# The spherical top: rotational partition function in closed form

## Statement

A spherical top is a rigid body whose three principal moments of inertia have the same value $I$. Its levels are $E_J=BJ(J+1)$ with $J=0,1,2,\dots$, measured from the level $J=0$. Here $B=\hbar^2/2I$ is an energy, and the corresponding wavenumber is $\tilde B=B/hc$. Each level has $(2J+1)^2$ states, because the projections of the angular momentum on a space-fixed axis and on a body-fixed axis each take $2J+1$ values.

For a canonical ensemble at temperature $T$, with Boltzmann constant $k$, define

$$x=\frac{B}{kT},\qquad y=\frac{\pi^2}{x},\qquad Z(x)=\sum_{J=0}^{\infty}(2J+1)^2e^{-xJ(J+1)}. \tag{1}$$

This sum treats the nuclei as distinguishable and contains no spin factor or symmetry number. All thermodynamic quantities below are rotational contributions per molecule.

**Closed form.** For every $x>0$,

$$Z=\sqrt{\frac{\pi}{x^3}}\;e^{x/4}\left[1+2\sum_{n=1}^{\infty}(-1)^n\left(1-\frac{2\pi^2n^2}{x}\right)e^{-\pi^2n^2/x}\right]. \tag{2}$$

The first factor is the classical partition function. The orientations fill a volume $8\pi^2$, and each of the three components of angular momentum contributes a Gaussian integral $(2\pi IkT)^{1/2}$, so that

$$Z_{\rm cl}=\frac{8\pi^2(2\pi IkT)^{3/2}}{h^3}=\sqrt{\frac{\pi}{x^3}}.$$

We write $Z_0=Z_{\rm cl}\,e^{x/4}$ and denote the square bracket in (2) by $1+\varepsilon$, so that $Z=Z_0(1+\varepsilon)$.

**Remainder.** For $y\ge 3/2$,

$$0<\varepsilon<\varepsilon_1,\qquad \varepsilon_1=2(2y-1)e^{-y}. \tag{3}$$

Thus $\varepsilon$ vanishes faster than every power of $x$ as $x\to0$. To all powers of $x$, the quantum correction is the factor $e^{x/4}=e^{B/4kT}$, which is a shift of the classical energy by $-B/4$.

**Energy and heat capacity.** As $x\to0$,

$$U=\frac32kT-\frac B4-kT\left[2y(2y-3)e^{-y}+O(y^3e^{-2y})\right], \tag{4}$$

$$\frac{C_V}{k}=\frac32+2y(2y^2-9y+6)e^{-y}+O(y^4e^{-2y}). \tag{5}$$

**Identical nuclei.** For a tetrahedral top with four identical nuclei of spin 1/2, the partition function including spin is $\tfrac43Z_0$, up to relative terms of order $e^{-y/9}$. The shift $-B/4$ and the value $C_V=3k/2$ again hold to all powers of $x$.

## First derivation: Poisson summation

This route starts from the levels and their degeneracies and transforms the sum (1).

### Completing the square

Put $u=J+\tfrac12$. Then $J(J+1)=u^2-\tfrac14$ and $(2J+1)^2=4u^2$, so

$$Z=4e^{x/4}\sum_{J=0}^{\infty}f\!\left(J+\tfrac12\right),\qquad f(u)=u^2e^{-xu^2}.$$

The replacement $J\to-J-1$ maps the non-negative integers one to one onto the negative integers and sends $u$ to $-u$. Since $f$ is even, the sum over all integers is twice the sum over $J\ge0$:

$$Z=2e^{x/4}\sum_{J=-\infty}^{\infty}f\!\left(J+\tfrac12\right). \tag{6}$$

### The summation formula on a shifted lattice

We use the Fourier transform

$$\hat f(\nu)=\int_{-\infty}^{\infty}f(u)\,e^{-2\pi i\nu u}\,du.$$

For $x>0$ the function $f$ is smooth, and it and all its derivatives fall faster than every power of $1/|u|$. The function $F(s)=\sum_Jf(J+s)$, summed over all integers, is therefore smooth and has period 1. Its Fourier coefficient of integer order $n$ is

$$\int_0^1F(s)\,e^{-2\pi ins}\,ds=\sum_{J=-\infty}^{\infty}\int_J^{J+1}f(u)\,e^{-2\pi inu}\,du=\hat f(n),$$

where $e^{2\pi inJ}=1$ was used. A smooth periodic function equals its Fourier series at every point, so $F(s)=\sum_n\hat f(n)e^{2\pi ins}$. At $s=\tfrac12$ the phase is $(-1)^n$, and

$$\sum_{J=-\infty}^{\infty}f\!\left(J+\tfrac12\right)=\sum_{n=-\infty}^{\infty}(-1)^n\hat f(n). \tag{7}$$

### The transform

Let $G(\nu)$ be the transform of $e^{-xu^2}$. Differentiating under the integral and integrating by parts gives $dG/d\nu=-(2\pi^2\nu/x)\,G$. The Gaussian integral gives $G(0)=\sqrt{\pi/x}$, and hence

$$G(\nu)=\sqrt{\frac\pi x}\;e^{-\pi^2\nu^2/x}.$$

The operation $-\partial/\partial x$ turns $e^{-xu^2}$ into $f(u)$, and it commutes with the integral over $u$ for $x>0$. It acts on both the prefactor and the exponent of $G$:

$$\hat f(\nu)=-\frac{\partial G}{\partial x}=\frac12\sqrt{\frac{\pi}{x^3}}\left(1-\frac{2\pi^2\nu^2}{x}\right)e^{-\pi^2\nu^2/x}. \tag{8}$$

### Assembly

Insert (8) into (7), and the result into (6). The factor 2 in (6) cancels the factor 1/2 in (8):

$$Z=\sqrt{\frac{\pi}{x^3}}\;e^{x/4}\sum_{n=-\infty}^{\infty}(-1)^n\left(1-\frac{2\pi^2n^2}{x}\right)e^{-\pi^2n^2/x}.$$

The term $n=0$ of the sum is 1, and the terms $n$ and $-n$ are equal. Collecting them in pairs gives (2).

Since $\hat f(0)$ is the integral of $f$, the term $n=0$ can also be written as

$$Z_0=\int_{-1/2}^{\infty}(2J+1)^2e^{-xJ(J+1)}\,dJ.$$

The difference between the sum (1) and this integral is $Z_0\varepsilon$.

## Second derivation: diffusion on the rotation group

This route starts from the kinetic energy of the body. It constructs the operator $e^{-H/kT}$ in the space of orientations and takes its trace, without assuming the levels or their degeneracies.

### Geometry and Hamiltonian

An orientation is a rotation $R$ through an angle $\theta$, with $0\le\theta\le\pi$, about a unit axis $\mathbf a$. It is represented by the unit quaternion $(\cos\frac\theta2,\ \mathbf a\sin\frac\theta2)$, and the angular speed of the body is twice the speed of this quaternion. The kinetic energy is therefore $\tfrac12I(d\ell/dt)^2$, with

$$d\ell^2=d\theta^2+4\sin^2\tfrac\theta2\;d\mathbf a\cdot d\mathbf a.$$

Integration over the directions of the axis gives the volume element $16\pi\sin^2\frac\theta2\,d\theta$ and the total volume $8\pi^2$. The normalised measure for functions of $\theta$ is

$$d\mu=\frac2\pi\sin^2\tfrac\theta2\;d\theta. \tag{9}$$

We take the Hamiltonian to be $H=-B\Delta$, where $\Delta$ is the Laplace operator of this metric, acting on single-valued functions of the orientation. For a function $\phi$ of $\theta$ alone,

$$\Delta\phi=\phi''+\cot\tfrac\theta2\;\phi'=\frac{1}{\sin\frac\theta2}\left(\frac{\partial^2}{\partial\theta^2}+\frac14\right)\left(\sin\tfrac\theta2\;\phi\right). \tag{10}$$

The second form follows from the product rule, because the second derivative of $\sin\frac\theta2$ is $-\tfrac14\sin\frac\theta2$.

### The Bloch equation

Let $\rho(R,R')$ be the kernel of $e^{-H/kT}=e^{x\Delta}$ with respect to the normalised measure. Because the three moments of inertia are equal, the metric is unchanged by rotations of the body frame as well as of the space frame. The kernel is therefore a function $K(\theta,x)$ of the angle $\theta$ of the relative rotation $R^{-1}R'$. Every diagonal element equals $K(0,x)$, and the total measure is 1, so

$$\operatorname{Tr}e^{-H/kT}=K(0,x).$$

The kernel obeys the Bloch equation and reduces to the identity as $x\to0$:

$$\frac{\partial K}{\partial x}=\Delta K,\qquad \lim_{x\to0}\int_0^\pi K\phi\,d\mu=\phi(0) \tag{11}$$

for every continuous $\phi(\theta)$.

There are two boundary conditions. At $\theta=0$ the kernel is finite. A rotation through $\pi+\eta$ about $\mathbf a$ is the same orientation as a rotation through $\pi-\eta$ about $-\mathbf a$, so $K$ is even about $\theta=\pi$ and its slope vanishes there.

Now substitute $K=e^{x/4}\,\psi/\sin\frac\theta2$. The factor $e^{x/4}$ removes the constant 1/4 in (10), leaving the one-dimensional diffusion equation

$$\frac{\partial\psi}{\partial x}=\frac{\partial^2\psi}{\partial\theta^2},\qquad \psi(0,x)=0,\qquad \frac{\partial\psi}{\partial\theta}(\pi,x)=0. \tag{12}$$

### Solution by images

On the whole line, the Gaussian $(4\pi x)^{-1/2}e^{-\theta^2/4x}$ solves the diffusion equation, and so does its derivative with respect to $\theta$. Multiplying that derivative by $-2\pi$ gives the odd solution

$$g(\theta,x)=\sqrt{\frac{\pi}{x^3}}\;\frac\theta2\,e^{-\theta^2/4x}.$$

Place copies of it, with alternating signs, at the multiples of $2\pi$:

$$\psi(\theta,x)=\sum_{n=-\infty}^{\infty}(-1)^ng(\theta-2\pi n,x).$$

For $x>0$ this series and its derivatives converge uniformly on $0\le\theta\le\pi$. Relabelling $n\to-n$ shows that $\psi$ is odd about $\theta=0$. Under $\theta\to2\pi-\theta$, the relabelling $n\to1-n$ produces one minus sign from $(-1)^n$ and another from the oddness of $g$, so $\psi$ is even about $\theta=\pi$. Both boundary conditions in (12) hold, and the candidate for the kernel is

$$K(\theta,x)=Z_0\sum_{n=-\infty}^{\infty}(-1)^n\,\frac{\theta-2\pi n}{2\sin\frac\theta2}\;e^{-(\theta-2\pi n)^2/4x}. \tag{13}$$

It remains to check the initial condition in (11). For $n\ne0$ we have $|\theta-2\pi n|\ge\pi$ throughout the interval, so the contributions of these terms to the integral vanish as $x\to0$. In the term $n=0$, substitute $\theta=2\sqrt x\,t$. Its contribution is

$$\frac{4e^{x/4}}{\sqrt\pi}\int_0^{\pi/(2\sqrt x)}\frac{\sin(\sqrt x\,t)}{\sqrt x}\;t\,e^{-t^2}\,\phi(2\sqrt x\,t)\,dt.$$

The integrand is bounded by a constant times $t^2e^{-t^2}$. By dominated convergence the limit is

$$\phi(0)\,\frac{4}{\sqrt\pi}\int_0^\infty t^2e^{-t^2}\,dt=\phi(0),$$

as required.

### Uniqueness and the spectrum

The functions $\sin[(J+\tfrac12)\theta]$ with $J=0,1,2,\dots$ are the eigenfunctions of $\partial^2/\partial\theta^2$ under the boundary conditions in (12). By the Sturm–Liouville theorem they are complete on $0\le\theta\le\pi$. The functions

$$\chi_J(\theta)=\frac{\sin[(J+\frac12)\theta]}{\sin\frac\theta2}=\sum_{m=-J}^{J}e^{im\theta}$$

are therefore complete, and they are orthonormal in the measure (9). Equation (10) gives $\Delta\chi_J=-J(J+1)\chi_J$, and $\chi_J(0)=2J+1$.

Take any solution of (11) that meets the boundary conditions, and let $c_J(x)=\int K\chi_J\,d\mu$. Two integrations by parts, whose boundary terms vanish, give $dc_J/dx=-J(J+1)c_J$. The initial condition gives $c_J\to2J+1$ as $x\to0$. Every coefficient is thereby fixed, so the solution is unique and (13) is the kernel. Its expansion is

$$K(\theta,x)=\sum_{J=0}^{\infty}(2J+1)\,\chi_J(\theta)\,e^{-xJ(J+1)}. \tag{14}$$

Since $|\chi_J|\le2J+1$, this series converges uniformly in $\theta$. At $\theta=0$ it is the sum (1), so $K(0,x)=Z$. The levels $BJ(J+1)$ and the degeneracies $(2J+1)^2$ have emerged as results.

### The trace

As $\theta\to0$, the ratio $\psi/\sin\frac\theta2$ tends to $2\,\partial\psi/\partial\theta$. For one image,

$$2\frac{\partial g}{\partial\theta}=\sqrt{\frac{\pi}{x^3}}\left(1-\frac{\theta^2}{2x}\right)e^{-\theta^2/4x}.$$

Evaluating this at the arguments $-2\pi n$ and summing with the signs $(-1)^n$ gives

$$Z=K(0,x)=Z_0\sum_{n=-\infty}^{\infty}(-1)^n\left(1-\frac{2\pi^2n^2}{x}\right)e^{-\pi^2n^2/x},$$

which is again (2).

The exponents have a mechanical meaning. A body that makes $n$ full turns at constant speed in the time $\tau=\hbar/kT$ has the action $\tfrac12I(2\pi n/\tau)^2\tau=\hbar\,\pi^2n^2/x$. The exponent of the $n$th term is minus this action in units of $\hbar$.

## Proof of the remainder bound and the thermodynamic formulas

With $b(t)=2(2t-1)e^{-t}$, equation (2) gives

$$\varepsilon=b(y)-b(4y)+b(9y)-\cdots.$$

The derivative is $b'(t)=2(3-2t)e^{-t}$, so for $t\ge3/2$ the function $b$ is positive and decreases strictly to zero. For $y\ge3/2$ the alternating-series theorem then gives $b(y)-b(4y)<\varepsilon<b(y)$. The lower bound is positive and $b(y)=\varepsilon_1$, which proves (3).

The table compares the sum (1) with the closed form cut off after $n=0$ and after $n=1$.

| $x$ | $Z$ from (1) | $Z_0$ | $Z_0(1+\varepsilon_1)$ |
|---|---|---|---|
| 1 | 2.28029 | 2.27588 | 2.28029 |
| 2 | 1.16499 | 1.03318 | 1.16499 |
| 4 | 1.00302 | 0.60225 | 1.00419 |

The energy is $U=-B\,d\ln Z/dx$, and $C_V=dU/dT$. Put $L=\ln(1+\varepsilon)$, so that $\ln Z=\tfrac12\ln\pi-\tfrac32\ln x+x/4+L$. Since $y$ is proportional to $T$,

$$U=\frac32kT-\frac B4+kT\,y\frac{dL}{dy},\qquad \frac{C_V}{k}=\frac32+\frac{d}{dy}\left(y^2\frac{dL}{dy}\right). \tag{15}$$

For large $y$ we have $L=\varepsilon_1+O(y^2e^{-2y})$. The series for $\varepsilon$ may be differentiated term by term, so the same order of remainder holds for the first two derivatives of $L$. Inserting $d\varepsilon_1/dy=-2(2y-3)e^{-y}$ into (15) gives (4) and (5).

In the entropy $S=k\ln Z+U/T$, the term $kx/4$ from the logarithm cancels the term $-B/4T$ from the energy:

$$\frac Sk=\frac32+\ln Z_{\rm cl}+O(y^2e^{-y}).$$

The entropy and the heat capacity thus have their classical values to all powers of $x$, while the energy and the free energy are both lowered by $B/4$.

## A tetrahedral top: model of CF₄ in a jet

### Identical nuclei

As a model of CF₄ we assume a rigid regular tetrahedron of four identical nuclei of spin 1/2 around a spinless centre, in a totally symmetric electronic and vibrational state. All rotational and nuclear-spin states are assumed to be in equilibrium at one temperature.

The $\sigma$ = 12 rotations of the tetrahedron are the identity, eight rotations through $2\pi/3$ and three through $\pi$. Each permutes the four nuclei evenly, so the Pauli principle requires the product of rotational and spin functions to be invariant under it. An odd permutation turns the labelled frame into its mirror image, which no rotation reaches; antisymmetry fixes the amplitude on that frame and adds no states.

The partition function $Q$ is therefore the trace of $e^{-H/kT}$ times the average of the $\sigma$ operations. For each operation the trace is a product of two factors:

- The spin factor is 2 raised to the number of cycles of the permutation. It is $2^4$ for the identity and $2^2$ for each of the other rotations.
- The rotational factor is $K(\theta,x)$ by (14), because a rotation of the body through $\theta$ has the trace $(2J+1)\chi_J(\theta)$ in level $J$.

Hence

$$Q=\frac1{\sigma}\left[2^4\,K(0,x)+8\cdot2^2\,K\!\left(\tfrac{2\pi}3,x\right)+3\cdot2^2\,K(\pi,x)\right]. \tag{16}$$

In (13), the leading term at $\theta=2\pi/3$ is $n=0$, which gives $Z_0\,(2\pi/3\sqrt3)\,e^{-y/9}$. At $\theta=\pi$ the terms $n=0$ and $n=1$ are equal and together give $Z_0\,\pi e^{-y/4}$. Therefore

$$Q=\frac43Z_0\left[1+\delta_1+\frac{3\pi}{4}e^{-y/4}+O(e^{-4y/9})\right],\qquad \delta_1=\frac{4\pi}{3\sqrt3}\,e^{-y/9}. \tag{17}$$

The prefactor 4/3 is the number of spin states, $2^4$, divided by the symmetry number $\sigma$. Taking the logarithm of the bracket in (17) as $L$ in (15) gives

$$\frac{C_V}{k}=\frac32+\frac y9\left(\frac y9-2\right)\delta_1+O(y^2e^{-2y/9}). \tag{18}$$

Every correction in the bracket vanishes faster than every power of $x$, which proves the statement on identical nuclei.

The heat capacity from direct summation over the levels is compared in the figure with the asymptotic forms (5) for distinguishable nuclei and (18) for four identical nuclei of spin 1/2, as a function of $y=\pi^2kT/B$. In both cases $C_V/k$ passes through a maximum and approaches 3/2 from above along its asymptotic form, but identical nuclei need a much higher temperature, because their correction decays as $e^{-y/9}$ in place of $e^{-y}$. At $y$ = 180.5, the value for the jet considered below, both curves are indistinguishable from the classical value.

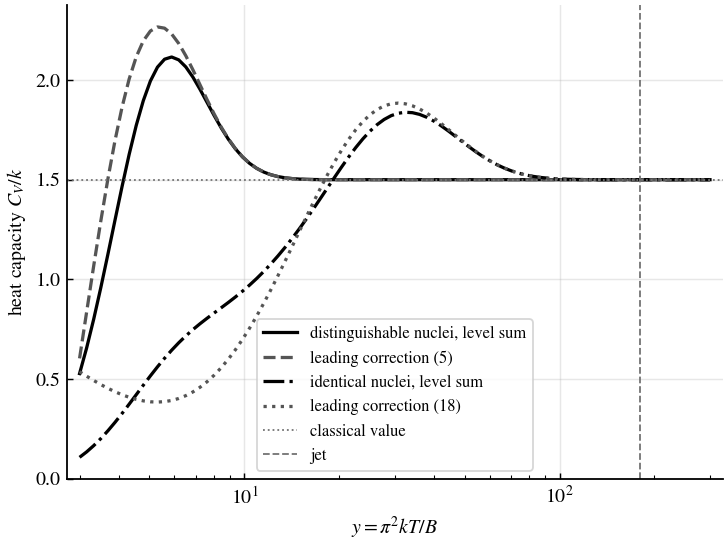

### Numbers

Take an assumed rotational constant $\tilde B$ = 0.19 cm⁻¹ and a jet temperature $T$ = 5 K. The values below belong to this model. The reduced variables are $x$ = 0.0547 and $y$ = 180.5.

| Quantity | Value |
|---|---|
| $Z_{\rm cl}$ | 138.647 |
| $Z_0$ | 140.555 |
| $Z$ by direct summation of (1) | 140.555 |
| $Q$ from (17) | 187.406 |
| Classical energy $3kT/2hc$ | 5.213 cm⁻¹ |
| Downward shift $B/4hc$ | 0.0475 cm⁻¹ |
| Energy $U/hc$ | 5.165 cm⁻¹ |

The shift raises the partition function by 1.38 % above its classical value. For distinguishable nuclei the remainder $\varepsilon$ is bounded by $\varepsilon_1$ = 2.9 × 10⁻⁷⁶, and (5) gives $C_V/k-3/2$ = 9.2 × 10⁻⁷².

For identical nuclei the corrections are larger, because their leading exponent is $y/9$ in place of $y$. Equation (17) has $\delta_1$ = 4.7 × 10⁻⁹, and (18) gives $C_V/k-3/2$ = 1.7 × 10⁻⁶.

## What each route assumes

**Both routes** assume a free rigid body with three equal moments of inertia, a constant $B$, canonical equilibrium at $T>0$, and the zero of energy at the ground level. Neither assumes that $x$ is small. The condition $y\ge3/2$ enters in the bound (3), and the limit $x\to0$ enters in the expansions (4), (5), (17) and (18).

**Poisson summation** takes the levels $BJ(J+1)$, the degeneracies $(2J+1)^2$ and the integer values of $J$ as given. It needs no wave functions. It uses the fact that both the energy and the degeneracy are even polynomials in $J+\tfrac12$, which lets the one-sided sum become a sum of one smooth function over a whole lattice. Its analytic premises are the rapid decay of that function and the pointwise convergence of the Fourier series of a smooth periodic function. It yields the trace $Z$.

**The diffusion route** takes as given the Hamiltonian $-B\Delta$, with no added constant, and wave functions that are single-valued on the rotation group. It uses invariance under rotations of both frames to reduce three coordinates to one angle. Its analytic premises are the initial condition in (11) and Sturm–Liouville completeness, which gives uniqueness. It uses neither the summation formula (7) nor the transform (8). It yields the spectrum and the kernel at every angle, and the latter supplies the traces needed in (16).

Each part of (2) has a separate origin in the two routes:

| Part of (2) | Poisson summation | Diffusion on the rotation group |
|---|---|---|
| $\sqrt{\pi/x^3}$ | Integral of $2u^2e^{-xu^2}$ | Normalisation of the source at $\theta=0$ |
| $e^{x/4}$ | Completing the square in $J(J+1)$ | The constant 1/4 in the Laplace operator (10) |
| $(-1)^n$ | Half-integer offset of the lattice | Zero slope of the kernel at $\theta=\pi$ |
| $e^{-\pi^2n^2/x}$ | Gaussian transform at frequency $n$ | Image at the distance $2\pi n$ |
| $1-2\pi^2n^2/x$ | Derivative with respect to $x$, from the weight $u^2$ | Derivative with respect to $\theta$, from the limit $\theta\to0$ |